## How far a bent template moves its pattern

**Student:** The stamp is a PET sheet 188 µm thick, pressed onto a wafer with a height wave of amplitude 500 nm and wavelength 5 mm. The sheet follows the wafer up and down. Why should anything move sideways?

**Lecturer:** Because the pattern sits on the lower face, half a thickness away from the mid-plane. Where the sheet tilts, that half thickness tilts too.

Let $x$ run along the wafer and $z$ point up, with the template above the wafer. The wafer height is $w(x)=w_0\cos kx$, with $k=2\pi/\lambda$, and a shift is positive towards $+x$. The claim is

$$u_{\rm pattern}(x)=\frac t2\,w'(x)=-\frac{t k w_0}{2}\sin kx ,$$

with amplitude $tkw_0/2$. Here that is 59.1 nm. I will derive it twice, first from geometry and then from the stresses in an elastic layer.

## First derivation: tilting the normal

**Lecturer:** Label a point of the flat mid-plane by its original position $X$. After bending it sits at horizontal position $X+u_0(X)$ and has risen by $w(X)$. If the mid-plane doesn't stretch, a short piece keeps its length:

$$(1+u_0')^2+w'^2=1 .$$

So the vector $(1+u_0',\,w')$ is a unit tangent. Call its tilt angle $\theta$, so that $\sin\theta=w'$ and $\cos\theta=1+u_0'$.

Now assume that a straight line through the thickness stays straight, keeps its length and stays perpendicular to the mid-plane. The line from the mid-plane to the lower face was $(0,-t/2)$. Rotated through $\theta$, it becomes

$$\left(\frac t2\sin\theta,\;-\frac t2\cos\theta\right).$$

The horizontal displacement of the pattern is therefore

$$u_{\rm pattern}=u_0+\frac t2\,w'(X).$$

**Student:** You still have $u_0$ in there. A sheet that can't stretch must draw in horizontally when it becomes wavy. You can't just drop that.

**Lecturer:** Let's find its order. The length condition gives

$$u_0'=\sqrt{1-w'^2}-1=-\frac{w'^2}{2}+O(w'^4).$$

This is second order in the slope, while $(t/2)w'$ is first order. To first order $u_0=0$, and the claim follows.

**Student:** But $-w'^2/2$ is never positive. It adds up along the sheet.

**Lecturer:** It does. Over one wavelength the sheet draws in, to second order, by

$$\int_0^{\lambda}\frac{k^2w_0^2\sin^2 kx}{2}\,dx=\frac{\pi^2w_0^2}{\lambda},$$

which is 0.493 nm here. After $n$ wavelengths the total is $n$ times as large. It equals the amplitude $tkw_0/2=\pi t w_0/\lambda$ when

$$n=\frac{t}{\pi w_0},$$

or 120 wavelengths in this case. The formula for the pattern shift is the first-order, periodic part. The accumulated contraction is a separate second-order part.

**Student:** One more objection. It is the lower face that touches the wafer, yet you gave the wafer's shape to the mid-plane.

**Lecturer:** The lower face is at height $w-(t/2)\cos\theta$, and $\cos\theta$ differs from 1 at second order. The lower point has also moved sideways by $u_{\rm pattern}$, which changes the wafer height beneath it by $w'u_{\rm pattern}$ to leading order, again second order in the slope. So to first order both surfaces have the same wave.

The sign has a simple reading. On a rising slope $w'>0$, so the pattern moves to $+x$, uphill. Pattern features crowd together at the crests and spread apart in the troughs.

## Second derivation: stresses in an elastic layer

**Student:** You assumed that normals stay normal. Perhaps that assumption produced the answer.

**Lecturer:** Then let's drop it, and drop the condition on the mid-plane as well. Treat the template as a homogeneous, isotropic, linearly elastic layer in plane strain, with Young's modulus $E$ and Poisson's ratio $\nu$. The wafer pushes on the lower face without friction. The upper face carries no periodic stress.

Put $z=0$ at the upper face and define $\zeta=kz$ and $q=kt$. The lower face is then at $\zeta=-q$. Use an Airy stress function $\phi=f(\zeta)\cos kx$, with the convention

$$\sigma_{xx}=\phi_{zz},\qquad \sigma_{zz}=\phi_{xx},\qquad \sigma_{xz}=-\phi_{xz}.$$

Equilibrium is then satisfied, and compatibility requires $\nabla^4\phi=0$, or

$$f''''-2f''+f=0,$$

where primes on $f$ mean derivatives with respect to $\zeta$.

**Student:** Stresses don't tell me where the pattern goes.

**Lecturer:** Hooke's law does. In plane strain,

$$\varepsilon_{xx}=\frac{1+\nu}{E}\left[(1-\nu)\sigma_{xx}-\nu\sigma_{zz}\right].$$

Insert $\sigma_{xx}=k^2f''\cos kx$ and $\sigma_{zz}=-k^2f\cos kx$, then integrate over $x$:

$$u=\frac{(1+\nu)k}{E}\left[(1-\nu)f''+\nu f\right]\sin kx .$$

The shear relation $\partial_z u+\partial_x w=2(1+\nu)\sigma_{xz}/E$, with $\sigma_{xz}=k^2f'\sin kx$, gives the vertical displacement:

$$w=\frac{(1+\nu)k}{E}\left[(1-\nu)f'''-(2-\nu)f'\right]\cos kx .$$

Rigid motions have been set to zero. The remaining strain, $\varepsilon_{zz}=\partial_z w$, agrees with Hooke's law by the equation for $f$.

**Student:** Now the boundary conditions.

**Lecturer:** At the upper face both stresses vanish, so $f(0)=f'(0)=0$. This leaves

$$f=a(\zeta\cosh\zeta-\sinh\zeta)+b\,\zeta\sinh\zeta .$$

At the lower face the shear stress vanishes, so $f'(-q)=0$:

$$a\,q\sinh q=b\,(\sinh q+q\cosh q).$$

Up to a common factor, which the wafer amplitude fixes, we can take

$$a=\sinh q+q\cosh q,\qquad b=q\sinh q .$$

Substitution and $\cosh^2q-\sinh^2q=1$ then give, at the lower face,

$$\begin{aligned}
f&=\sinh^2q-q^2,\\
f''&=-(\sinh^2q+q^2),\\
f'''&=2(\sinh q\cosh q+q).
\end{aligned}$$

The lower face must follow the wafer, so its vertical amplitude is $w_0$. Let its horizontal displacement be $U\sin kx$. Dividing the two displacement amplitudes removes $E$ and the common factor:

$$\frac{U}{w_0}=\frac{(1-\nu)f''+\nu f}{(1-\nu)f'''}
=-\frac{(1-2\nu)\sinh^2q+q^2}{2(1-\nu)(\sinh q\cosh q+q)} .$$

**Student:** That contains Poisson's ratio. The first answer didn't.

**Lecturer:** Make the template thin compared with the wavelength, so that $q$ is small. To leading order the numerator is $2(1-\nu)q^2$ and the denominator is $4(1-\nu)q$. The factor $1-\nu$ cancels:

$$\frac{U}{w_0}\simeq-\frac q2,\qquad U\simeq-\frac{tkw_0}{2}.$$

This is the earlier result, including its sign.

**Student:** And the unstretched mid-plane? You never imposed it here.

**Lecturer:** It comes out of the stresses. For small $q$, $a\simeq2q$ and $b\simeq q^2$, so inside the layer

$$f''\simeq2q(2\zeta+q),$$

while $f$ is of order $q^4$. The leading part of $u$ vanishes at $\zeta=-q/2$, which is the mid-plane.

**Student:** Is this sheet thin enough for the short formula?

**Lecturer:** Here $q$ is 0.236. With an assumed Poisson's ratio of 0.35, the full layer formula gives a shift amplitude of 58.2 nm, against 59.1 nm from the thin-sheet formula. The layer value is lower by 1.4 %. That difference belongs to the model with the assumed ratio.

The thin-sheet formula rises above the full layer formula more and more as $kt$ grows, while at small $kt$ the two run together. Plotted is the shift amplitude divided by the wafer amplitude, with Poisson's ratio held at 0.35. The vertical line marks our sheet, where the curves are still close.

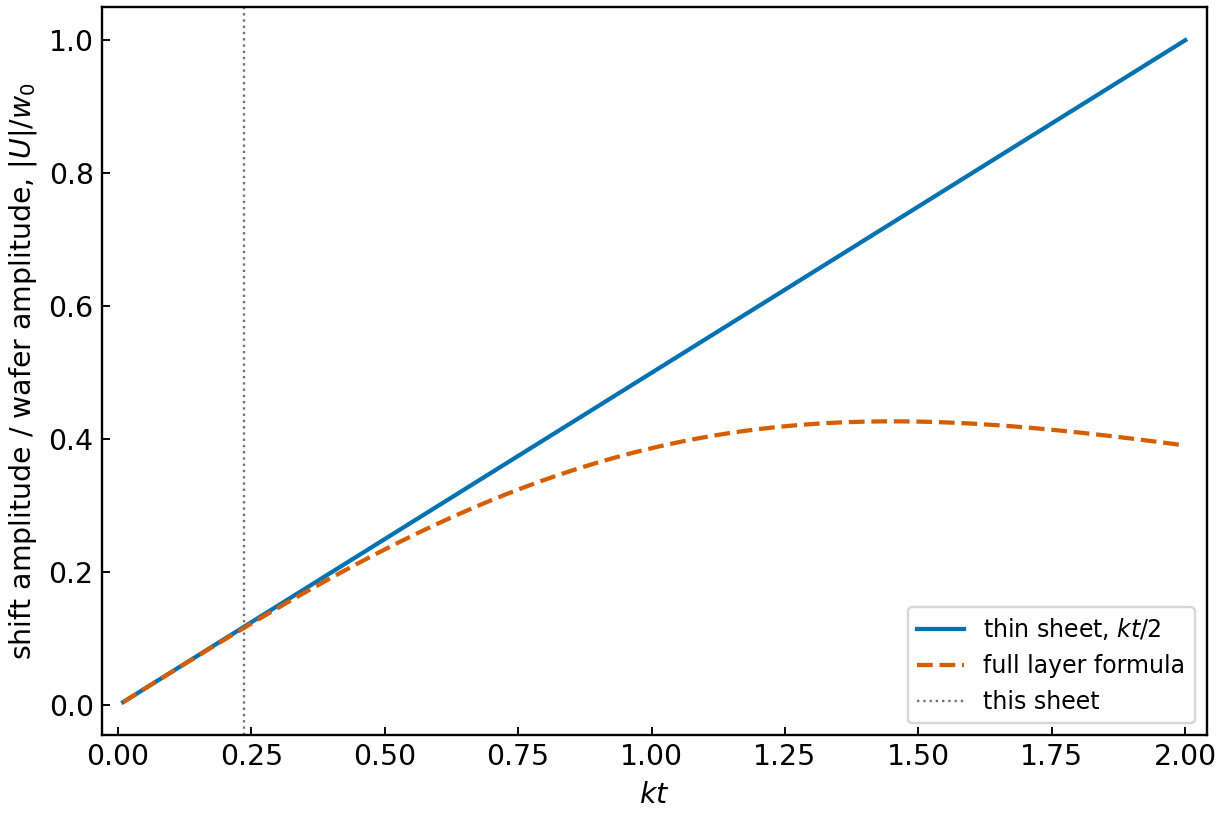

## Why the slope sets the limit

**Student:** So I should ask for a flatter wafer, with less height.

**Lecturer:** Height alone doesn't determine the shift. The largest wafer slope is $s=kw_0$, so the amplitude is $ts/2$. If this shift may use up an amount $\delta$ of the overlay budget, then

$$s\le\frac{2\delta}{t},\qquad w_0\le\frac{\delta\lambda}{\pi t}.$$

Take $\delta$ = 2 nm. The slope may then reach 2.13 × 10⁻⁵. The permitted height amplitude depends on the wavelength:

| Wavelength (mm) | Permitted height amplitude (nm) | Shift for a height amplitude of 500 nm (nm) |
|---:|---:|---:|
| 5 | 16.9 | 59.1 |
| 50 | 169 | 5.91 |

A wave ten times as long may be ten times as high for the same shift. At a fixed template thickness, the overlay budget limits the slope.

## What each route assumes

**Student:** Then what exactly have I accepted in the first derivation?

**Lecturer:** Four premises:

- The lower face follows the wafer everywhere.
- The slope is small, and terms of second order in it are left out.
- The mid-plane doesn't stretch.
- Lines through the thickness stay straight, keep their length and remain normal to the mid-plane.

No elastic constant and no force law enters.

**Student:** Suppose the lower face grips the wafer and can't slide.

**Lecturer:** Then the third premise fails. Zero pattern shift requires $u_0=-(t/2)w'$, and the mid-plane must have the first-order strain $u_0'=-(t/2)w''$. The shift has been exchanged for stretching.

**Student:** And the second derivation?

**Lecturer:** It shares the first premise, full contact, and needs these:

- The layer is homogeneous, isotropic and linearly elastic, in plane strain.
- Strains and slopes are small, so the boundary conditions can be applied on the flat faces.
- The lower face slides without friction, and the upper face carries no periodic stress.
- No tension is applied along the sheet.
- For the short formula, $kt$ is small and its leading order is kept.

**Student:** A periodic contact stress has to pull in the troughs. A wafer without adhesion can't do that.

**Lecturer:** Add a uniform pressure to both faces, large enough to make the total contact stress compressive everywhere. In linear elasticity its response adds to ours, and it has no component at wavenumber $k$. The periodic shift is unchanged.

So the first route takes the unstretched mid-plane and the rigid normals as premises. The second replaces them with an elastic law and stated forces on the faces, and reaches the same amplitude, $tkw_0/2$, in the thin limit.